## Appendix A. Boron removal by divided slag treatment and its limit

### A.1 Premises and notation

A charge of molten silicon containing boron is treated with $N$ successive batches of Na₂O–SiO₂ slag. Batch $k$ is brought into contact with the melt and is withdrawn before batch $k+1$ is added. All concentrations are mass fractions of elemental boron, whatever its chemical form. The melt starts at $C_0>0$ and holds $C_k$ after batch $k$, which leaves with the boron fraction $w_k$.

The melt has mass $m$, and batch $k$ has mass $m_k$ at the moment of separation, added soda included. The slag-to-silicon mass ratios of one batch and of the whole treatment are

$$
s_k=\frac{m_k}{m},\qquad s=\sum_{k=1}^{N}s_k>0 . \tag{A1}
$$

The derivation rests on six premises, which define its range of validity.

- **P1. Two uniform phases.** The melt and the slag are immiscible, well-mixed liquids. The mass and the host composition of the melt are the same in every batch.
- **P2. Dilute boron.** Boron obeys Henry's law in both phases, and all relations are taken to first order in the boron content. To this order its transfer leaves the masses and host compositions in those relations unchanged.
- **P3. Equilibrium.** The exchange of boron reaches equilibrium before each batch is withdrawn, at the same temperature and pressure in every batch.
- **P4. Replenished soda.** Soda (Na₂O) is made up in each batch so that the host slag has the same Na₂O-to-SiO₂ ratio at every separation.
- **P5. Fresh batches.** Each batch enters free of boron, is withdrawn completely without carrying off silicon, and is used once.
- **P6. Closed boron balance.** Boron passes between the melt and the slag and has no other source or sink, either in the gas or in the crucible.

### A.2 The partition ratio

Take Na₂O, SiO₂ and BO$_{3/2}$ as the components of the slag. The exchange of one boron atom between the phases is then

$$
\mathrm{B\,(melt)}+\tfrac34\,\mathrm{SiO_2\,(slag)}\rightleftharpoons \mathrm{BO_{3/2}\,(slag)}+\tfrac34\,\mathrm{Si\,(melt)} .
$$

Each side carries one boron atom, $3/4$ of a silicon atom and $3/2$ oxygen atoms. By P3 the law of mass action applies, with an equilibrium constant $K$ fixed by the temperature, the pressure and the chosen standard states:

$$
K=\frac{a_{\mathrm{ox}}\,a_{\mathrm{Si}}^{3/4}}{a_{\mathrm B}\,a_{\mathrm{SiO_2}}^{3/4}} . \tag{A2}
$$

Here $a$ denotes an activity, and the subscript "ox" stands for BO$_{3/2}$. Let $x$ be the mole fraction of boron in the melt and $y$ that of BO$_{3/2}$ in the slag. By P2, $a_{\mathrm B}=\gamma_{\mathrm B}x$ and $a_{\mathrm{ox}}=\gamma_{\mathrm{ox}}y$, with activity coefficients that do not depend on $x$ or $y$. Substitution in (A2) gives

$$
\frac{y}{x}=K\,\frac{\gamma_{\mathrm B}}{\gamma_{\mathrm{ox}}}\left(\frac{a_{\mathrm{SiO_2}}}{a_{\mathrm{Si}}}\right)^{3/4}. \tag{A3}
$$

To convert to mass fractions, let $M_{\mathrm B}$ and $M_{\mathrm{Si}}$ be the molar masses of boron and silicon, and $M_{\mathrm{sl}}$ the mean molar mass of the host slag per mole of its oxide components. One mole of melt contains a boron mass $xM_{\mathrm B}$, and one mole of slag a boron mass $yM_{\mathrm B}$. To first order in the boron content, therefore, $C=xM_{\mathrm B}/M_{\mathrm{Si}}$ and $w=yM_{\mathrm B}/M_{\mathrm{sl}}$. The **mass partition ratio**, defined as slag over silicon, is

$$
L\equiv\frac{w}{C}=K\,\frac{\gamma_{\mathrm B}}{\gamma_{\mathrm{ox}}}\left(\frac{a_{\mathrm{SiO_2}}}{a_{\mathrm{Si}}}\right)^{3/4}\frac{M_{\mathrm{Si}}}{M_{\mathrm{sl}}} . \tag{A4}
$$

Every factor on the right is positive and independent of the boron content. The soda content enters through $a_{\mathrm{SiO_2}}$, $\gamma_{\mathrm{ox}}$ and $M_{\mathrm{sl}}$, and P4 gives these the same values in every batch. P1 and P3 do the same for the remaining factors. A single number $L$ thus describes the whole treatment:

$$
w_k=L\,C_k,\qquad k=1,\dots,N . \tag{A5}
$$

### A.3 One batch

Before contact with batch $k$ the melt contains a boron mass $mC_{k-1}$, and by P5 the slag contains none. At separation the melt contains $mC_k$ and the slag $m_kw_k$. By P6 the two totals are equal:

$$
mC_{k-1}=mC_k+m_kw_k .
$$

Dividing by $m$ and inserting (A1) and (A5) gives

$$
C_{k-1}=C_k+Ls_kC_k ,\qquad\text{so}\qquad \frac{C_k}{C_{k-1}}=\frac{1}{1+Ls_k} . \tag{A6}
$$

The product $Ls_k=m_kw_k/(mC_k)$ is the ratio of the boron mass in the batch to the boron mass in the melt at separation. The fraction of boron that survives a batch depends on this product and not on the concentration with which the batch begins.

### A.4 A sequence of batches

The melt that leaves one batch enters the next. Multiplying the ratios (A6) for $k=1,\dots,N$ cancels all intermediate concentrations and leaves the residual fraction

$$
f\equiv\frac{C_N}{C_0}=\prod_{k=1}^{N}\frac{1}{1+Ls_k} . \tag{A7}
$$

Define the **extraction factor** of the whole treatment as $E=Ls$. For equal batches, $s_k=s/N$, all factors in (A7) are the same, and the residual fraction, now written $f_N$, is

$$
\boxed{\;f_N=\frac{C_N}{C_0}=\left(1+\frac{Ls}{N}\right)^{-N}=\left(1+\frac{E}{N}\right)^{-N}\;} \tag{A8}
$$

The partition ratio and the slag ratio enter through their product. Multiplying $L$ by a given factor therefore has the same effect on the residue as multiplying the slag mass by that factor. An undivided treatment, $N=1$, leaves $f_1=1/(1+E)$.

The distribution of the removed boron among the batches follows from the same relations. Put $r=(1+E/N)^{-1}$, so that $C_k=C_0r^k$. Batch $k$ carries away the following share of the initial boron:

$$
\varphi_k=\frac{m_kw_k}{mC_0}=\frac{E}{N}\,r^{k} . \tag{A9}
$$

Since $r<1$, each batch removes less than its predecessor. The shares form a geometric series, and with $1-r=(E/N)\,r$ their sum is

$$
\sum_{k=1}^{N}\varphi_k=\frac{E}{N}\,r\,\frac{1-r^N}{1-r}=1-r^N=1-f_N .
$$

The boron in the spent slag and the boron left in the melt thus add up to the initial amount.

### A.5 Equal batches minimise the residue

Fix $N$ and $s$, and let the $s_k\ge0$ be otherwise arbitrary. The comparison with (A8) uses the inequality

$$
\ln z\le z-1\qquad(z>0). \tag{A10}
$$

To prove it, note that $z-1-\ln z$ vanishes at $z=1$ and has the derivative $1-1/z$, which is negative below $z=1$ and positive above. The difference is therefore strictly positive for every $z\ne1$.

Now choose

$$
z_k=\frac{1+Ls_k}{1+E/N} .
$$

The numerators add up to $N+E$, and the common denominator is $(N+E)/N$, so $\sum_k z_k=N$. By (A7) and (A8) the product of the $z_k$ is $f_N/f$. Summing (A10) over the batches gives

$$
\ln\frac{f_N}{f}=\sum_{k=1}^{N}\ln z_k\le\sum_{k=1}^{N}(z_k-1)=0 ,
$$

that is,

$$
f\ge f_N . \tag{A11}
$$

Equality requires every $z_k$ to equal 1, which means $s_k=s/N$. Any unequal division of the same slag into the same number of batches leaves more boron than the equal division. A lower bound on $f_N$ is consequently a lower bound for every division.

### A.6 Dependence on the number of batches, and the limit

Write $f_N=\exp[-G(N)]$, and extend $G$ to a real argument $\nu>0$:

$$
G(\nu)=\nu\ln\!\left(1+\frac{E}{\nu}\right)=\int_0^E\frac{\nu}{\nu+t}\,dt . \tag{A12}
$$

The integral form holds because $\nu\ln(\nu+t)$ is an antiderivative of the integrand with respect to $t$.

**Monotonic decrease.** The integrand is smooth in $\nu$ and $t$, and the limits do not depend on $\nu$, so the derivatives may be taken under the integral sign:

$$
G'(\nu)=\int_0^E\frac{t}{(\nu+t)^2}\,dt>0,\qquad G''(\nu)=-2\int_0^E\frac{t}{(\nu+t)^3}\,dt<0 . \tag{A13}
$$

The first inequality shows that $G$ increases, so $f_{N+1}<f_N$. Dividing the same slag into more equal batches lowers the residue. The second shows that the increment $G(N+1)-G(N)$ decreases with $N$. The factor gained by one further division, $f_N/f_{N+1}=\exp[G(N+1)-G(N)]$, therefore becomes smaller at each step.

**The bound.** Subtract (A12) from $E=\int_0^E dt$ to obtain the deficit

$$
\Delta_N\equiv E-G(N)=\int_0^E\frac{t}{N+t}\,dt ,\qquad f_N=e^{-E}\,e^{\Delta_N} . \tag{A14}
$$

Inside the range of integration the denominator lies strictly between $N$ and $N+E$. Replacing it by each of these values in turn, and using $\int_0^E t\,dt=E^2/2$, gives

$$
\frac{E^2}{2(N+E)}<\Delta_N<\frac{E^2}{2N} . \tag{A15}
$$

The left inequality makes $\Delta_N$ positive, so $f_N>e^{-E}$ for every finite $N$. Both bounds tend to zero as $N\to\infty$, so $\Delta_N\to0$ by the squeeze theorem. Together with the monotonic decrease, this proves

$$
\boxed{\;\frac{1}{1+Ls}=f_1>f_2>\dots>f_N>e^{-Ls},\qquad \lim_{N\to\infty}f_N=e^{-Ls}\;} \tag{A16}
$$

By (A11), $e^{-Ls}$ lies below the residual fraction of every finite division, equal or unequal. By (A16), equal divisions come arbitrarily close to it. It is thus the greatest lower bound on $C_N/C_0$ for a total slag ratio $s$ under P1–P6.

**Rate of approach.** Multiplying (A15) by $N$ shows that $N\Delta_N\to E^2/2$. Since $(e^{\Delta}-1)/\Delta\to1$ as $\Delta\to0$, the relative excess over the bound obeys

$$
\lim_{N\to\infty}N\left(\frac{f_N}{e^{-E}}-1\right)=\frac{E^2}{2} . \tag{A17}
$$

At fixed $E$ the excess falls asymptotically as $1/N$, with a coefficient that grows as the square of the extraction factor.

### A.7 The limit as a continuous renewal of slag

Let $\sigma$ be the slag ratio used so far and $C(\sigma)$ the boron fraction in the melt. For a batch of size $\delta\sigma$, the balance (A6) reads

$$
C(\sigma+\delta\sigma)-C(\sigma)=-L\,C(\sigma+\delta\sigma)\,\delta\sigma .
$$

Dividing by $\delta\sigma$ and letting $\delta\sigma\to0$, with P3 holding for each increment, gives

$$
\frac{dC}{d\sigma}=-LC,\qquad C(s)=C_0\,e^{-Ls} . \tag{A18}
$$

The bound is therefore the residue left by a continuous stream of fresh slag in which each element equilibrates with the melt and is then removed.

This form also identifies the loss incurred by a finite batch. To lower the melt from $C_{k-1}$ to $C_k$, one batch needs the slag ratio $(C_{k-1}-C_k)/(LC_k)$, by (A6). For the same change, the continuous stream needs

$$
\int_{C_k}^{C_{k-1}}\frac{dC}{LC}<\frac{C_{k-1}-C_k}{LC_k},
$$

where the inequality holds because $C>C_k$ inside the interval. The whole of a finite batch leaves in equilibrium with the final, lowest concentration of its step. The elements of the stream leave in equilibrium with the higher concentrations passed on the way, and so carry more boron per unit mass.

### A.8 Slag demand and number of batches for a target

Let the target be $C_{\mathrm t}$, with $0<C_{\mathrm t}<C_0$, and define

$$
\Lambda=\ln\frac{C_0}{C_{\mathrm t}}>0 .
$$

**Given number of batches.** Setting $f_N=e^{-\Lambda}$ in (A8) and taking the $N$-th root gives $1+Ls/N=e^{\Lambda/N}$. The total slag ratio that just meets the target is therefore

$$
S_N=\frac{N}{L}\left(e^{\Lambda/N}-1\right)=\frac1L\int_0^{\Lambda}e^{u/N}\,du . \tag{A19}
$$

The integrand exceeds 1 for $u>0$, decreases with $N$, and tends to 1 uniformly on the interval. Hence $S_N$ decreases from its single-batch value towards a positive limit:

$$
S_1=\frac1L\left(\frac{C_0}{C_{\mathrm t}}-1\right),\qquad S_\infty=\frac1L\ln\frac{C_0}{C_{\mathrm t}} . \tag{A20}
$$

The slag demand of one batch is linear in the purification ratio $C_0/C_{\mathrm t}$, whereas the limiting demand is logarithmic in it.

**Given total slag.** The target is met when $G(N)\ge\Lambda$, which by (A14) is equivalent to

$$
\Delta_N\le E-\Lambda .
$$

If $E\le\Lambda$, no finite number of batches satisfies this condition, because $\Delta_N$ is positive. If $E>\Lambda$, the continuous function $G(\nu)$, which rises strictly from 0 towards $E$ as $\nu$ runs from 0 to infinity, takes the value $\Lambda$ at a single point $\nu_*$. The least number of batches is then

$$
N_{\min}=\lceil\nu_*\rceil,\qquad \nu_*\ln\!\left(1+\frac{E}{\nu_*}\right)=\Lambda , \tag{A21}
$$

where $\lceil\cdot\rceil$ denotes rounding up to a whole number.

The inequalities (A15) bracket this number in closed form. The upper one shows that the target is met whenever $E^2/(2N)\le E-\Lambda$. The lower one shows that meeting it requires $E^2/[2(N+E)]<E-\Lambda$. Solving each condition for $N$ gives

$$
N_+-E<N_{\min}\le\lceil N_+\rceil,\qquad N_+=\frac{E^2}{2(E-\Lambda)} . \tag{A22}
$$

As the target approaches the bound $C_0e^{-E}$ from above, $E-\Lambda$ tends to zero and the required number of batches diverges.

### A.9 The roles of replenishment and of fresh slag

**Varying soda content.** Drop P4 and keep the other premises. Equation (A4) then assigns each batch its own ratio $L_k$, and the balance (A6) holds with $L_ks_k$ in place of $Ls_k$. The arguments of A.5 and A.6 depend on the batches through these products and their sum. With $E'=\sum_kL_ks_k$ they give

$$
f=\prod_{k=1}^{N}\frac{1}{1+L_ks_k}\ge\left(1+\frac{E'}{N}\right)^{-N}>e^{-E'} . \tag{A23}
$$

The bound is now set by the slag-mass-weighted mean ratio $E'/s$. If no $L_k$ exceeds the value $L$ of the replenished slag, then $E'\le E$, and the residue is at least the $f_N$ of (A8). Replenishment makes all $L_k$ equal, so that equal batch masses attain equality in the first relation of (A23).

**Boron in the incoming slag.** Restore P4, and modify P5 so that each batch brings in a boron mass $m_kw_0$, including any boron in the added soda. The balance becomes

$$
C_{k-1}+s_kw_0=(1+Ls_k)\,C_k .
$$

Let $C_*=w_0/L$ be the melt concentration in equilibrium with the incoming slag. Subtracting $(1+Ls_k)C_*=C_*+s_kw_0$ from both sides gives

$$
C_{k-1}-C_*=(1+Ls_k)(C_k-C_*) .
$$

This is (A6) for the excess $C-C_*$. For equal batches it follows that

$$
C_N=C_*+(C_0-C_*)\left(1+\frac{E}{N}\right)^{-N} . \tag{A24}
$$

For $C_0>C_*$ the concentration falls with $N$ towards $C_*+(C_0-C_*)e^{-E}$, and no amount of this slag brings it below $C_*$. For a target between $C_*$ and $C_0$, equations (A19), (A21) and (A22) hold with $\Lambda$ replaced by $\ln[(C_0-C_*)/(C_{\mathrm t}-C_*)]$.

### A.10 Numerical illustration

Consider a model Na₂O–SiO₂ slag that obeys P1–P6, with soda replenished in each batch and an assumed partition ratio $L$ = 2.5. All results in this section are those of the model. Concentrations are given in parts per million by mass (ppmw).

A charge of 100 kg of silicon starts with $C_0$ = 10 ppmw of boron, and the target is $C_{\mathrm t}$ = 0.5 ppmw. The total slag ratio is $s$ = 1.6, which corresponds to 160 kg of slag. Then $E$ = 4 and $\Lambda$ = 3.00.

The second to fourth columns of the table follow from (A8) at this fixed total slag mass. The last column is the total slag mass $mS_N$ that would just meet the target, from (A19) and (A20).

| $N$ | $f_N$ | $C_N$ (ppmw) | $f_N/e^{-E}$ | $mS_N$ (kg) |
|---|---|---|---|---|
| 1 | 0.200 | 2 | 10.9 | 760 |
| 2 | 0.111 | 1.11 | 6.07 | 278 |
| 4 | 0.0625 | 0.625 | 3.41 | 178 |
| 6 | 0.0467 | 0.467 | 2.55 | 155 |
| 8 | 0.0390 | 0.390 | 2.13 | 145 |
| 12 | 0.0317 | 0.317 | 1.73 | 136 |
| $\infty$ | 0.0183 | 0.183 | 1 | 120 |

Because $E>\Lambda$, the target can be reached with the available slag. Equation (A22) gives $N_+$ = 7.97, which places the least number of batches between 4 and 8 inclusive. The root of (A21) is $\nu_*$ = 5.42, so $N_{\min}$ = 6. Five equal batches leave 0.529 ppmw and miss the target. Six batches of 26.7 kg each leave 0.467 ppmw and meet it. A single batch would need 4.89 times the total slag mass that six equal batches need for the same target.

Finer division moves the residue towards the bound $C_0e^{-Ls}$ but never onto it, as the figure shows by plotting $C_N$ from (A8) against $s$ for $L$ = 2.5 and $C_0$ = 10 ppmw. On the logarithmic scale the bound is a straight line, and every curve of finite $N$ bends away above it as more slag is used. Each curve reaches the target at $s=S_N$, which lies below the available ratio of 1.6 for six batches, above it for four, and beyond the plotted range, at 7.6, for a single batch.

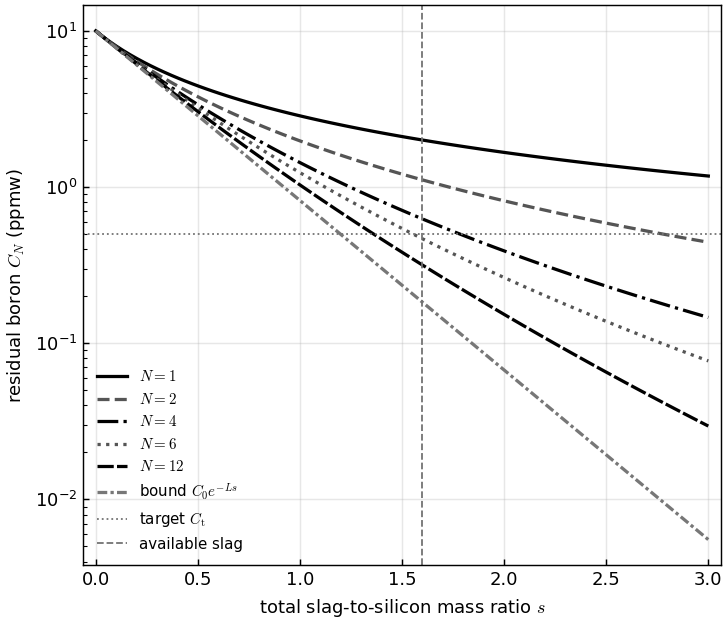

By (A9), the first of the six batches removes 40 % of the initial boron and the last removes 3.11 %. Together they remove 95.3 %. If half of the slag is put into the first batch and the rest is shared equally among the other five, (A7) gives 0.620 ppmw. This unequal division misses the target with the same slag mass and the same number of batches.

If the incoming slag carries an assumed boron content $w_0$ = 0.25 ppmw, then $C_*$ = 0.100 ppmw. By (A24), six equal batches now leave 0.562 ppmw, and the least number of batches that meets the target rises to 8.

With boron-free slag, the bound for the available mass is $C_0e^{-Ls}$ = 0.183 ppmw. A stricter target of 0.1 ppmw has $\Lambda$ = 4.61, which exceeds $E$, so no division of the 160 kg into fresh batches reaches it. By (A20), that target requires more than 184 kg of slag, however many batches are used.